Student: Feedback can cool a microphone's diaphragm. Surely it then detects weaker sound?

Lecturer: Take one linear mode with mass m, stiffness k (bias included) and damping b. With time dependence exp(iωt), its susceptibility is χ₀ = 1/(k − mω² + ibω). Spectra are one-sided, per hertz. At temperature T, the classical fluctuation–dissipation theorem gives the thermal force F_T the spectrum S_F = 4k_BTb.

The capacitive readout, assumed free of back-action, reports y = x + n: displacement plus white noise of spectrum S_n, uncorrelated with F_T. A noiseless linear actuator applies −G(ω)y, and the loop is stable. For a signal force F,

x = χ₀(F + F_T − Gy).

Substituting x = y − n gives

y = χ(F + F_T + n/χ₀), with χ = χ₀/(1 + Gχ₀).

Dividing by χ yields the force-referred noise

S = S_F + S_n/|χ₀|².

G has cancelled. At unit signal-to-noise ratio, the rms force detectable in a narrow bandwidth B stays √(SB).

Student: But the cooling is real!

Lecturer: Yes. Cold damping, G = igbω with g ≥ 0, replaces b by (1 + g)b in χ. The velocity response's full half-power width becomes (1 + g)b/(2πm) in hertz. Integrating |χ|²S_F gives the thermally driven variance k_BT/[k(1 + g)]. The factor 1/(1 + g) is approximately 1 − g at small gain and (1 − 1/g)/g at large gain, crossing over near g = 1. But χ filters the signal identically.

Student: Then what sets the limit?

Lecturer: Dimensional analysis leaves three groups for S/S_F. With ω₀ = √(k/m), they are u = ω/ω₀, Q = mω₀/b and ε = k²S_n/S_F. Writing a = 1 − 1/(2Q²),

S/S_F = 1 + εD, D = (1 − u²)² + u²/Q² = 1 − 2au² + u⁴.

At low frequency D ≈ 1 − 2au²; at high frequency D ≈ u⁴(1 − 2a/u²). The leading terms cross at u = 1. For a > 0, D has its minimum 1 − a² at u² = a; otherwise it rises monotonically.

Student: So I improve the readout instead.

Lecturer: Up to a point. For εD ≫ 1, expansion gives √(S/S_F) ≈ √(εD)[1 + 1/(2εD)]; for εD ≪ 1, it saturates as 1 + εD/2. The crossover εD = 1 lies at

u² = a ± √(a² − 1 + 1/ε).

For ε < 1, thermal noise dominates below the single positive root, u² ≈ 1/√ε + a for small ε. For ε > 1, it dominates between the roots if a > 0 and ε(1 − a²) < 1, and otherwise nowhere.

Student: Why not widen the response with gas damping?

Lecturer: Display the dependence on b:

S = S_n(k − mω²)² + 4k_BTb + S_nω²b².

Off resonance, the first term leads at small b and the third at large b; the second is the leading correction in both limits. It equals the first at b = S_n(k − mω²)²/(4k_BT) and the third at b = 4k_BT/(S_nω²). Real damping raises S.

Student: By how much?

Lecturer: Assume a model microphone with m = 1 × 10⁻⁹ kg, resonance 20 kHz, Q = 5, effective area A = 0.5 mm² and S_n = 4 × 10⁻²⁸ m²/Hz. At 300 K, ε = 0.240, and thermal noise dominates below 34.7 kHz. At 1 kHz the pressure noise (√S)/A is 1.44 × 10⁻⁶ Pa/√Hz.

A gain g = 6 widens the response from 4 to 28 kHz and leaves that noise unchanged. The same widening by gas damping raises it to 3.47 × 10⁻⁶ Pa/√Hz, a factor of 2.42.

Does gas damping cost as much at other frequencies? The plot shows (√S)/A for this microphone at 300 K and fixed S_n: with the original damping, whatever the feedback gain, the noise stays near the thermal floor through the resonance and follows the rising readout part above 34.7 kHz. With 7 times the damping supplied by gas, the noise is higher at every frequency, and the two curves approach each other only far above resonance, where readout noise dominates both.

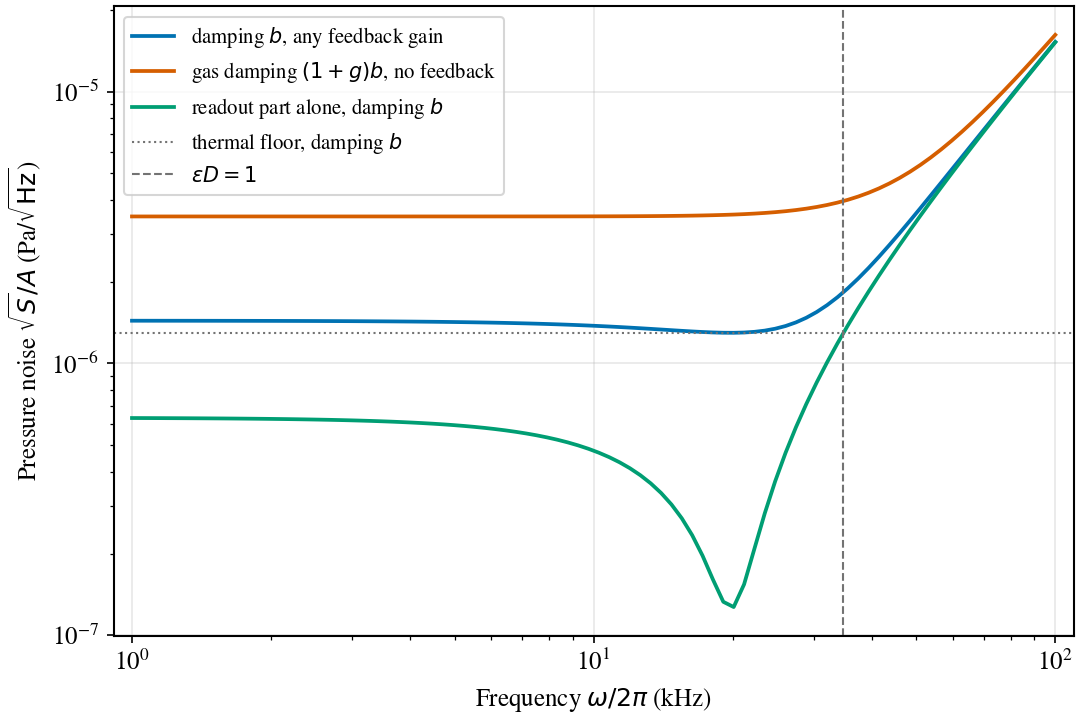

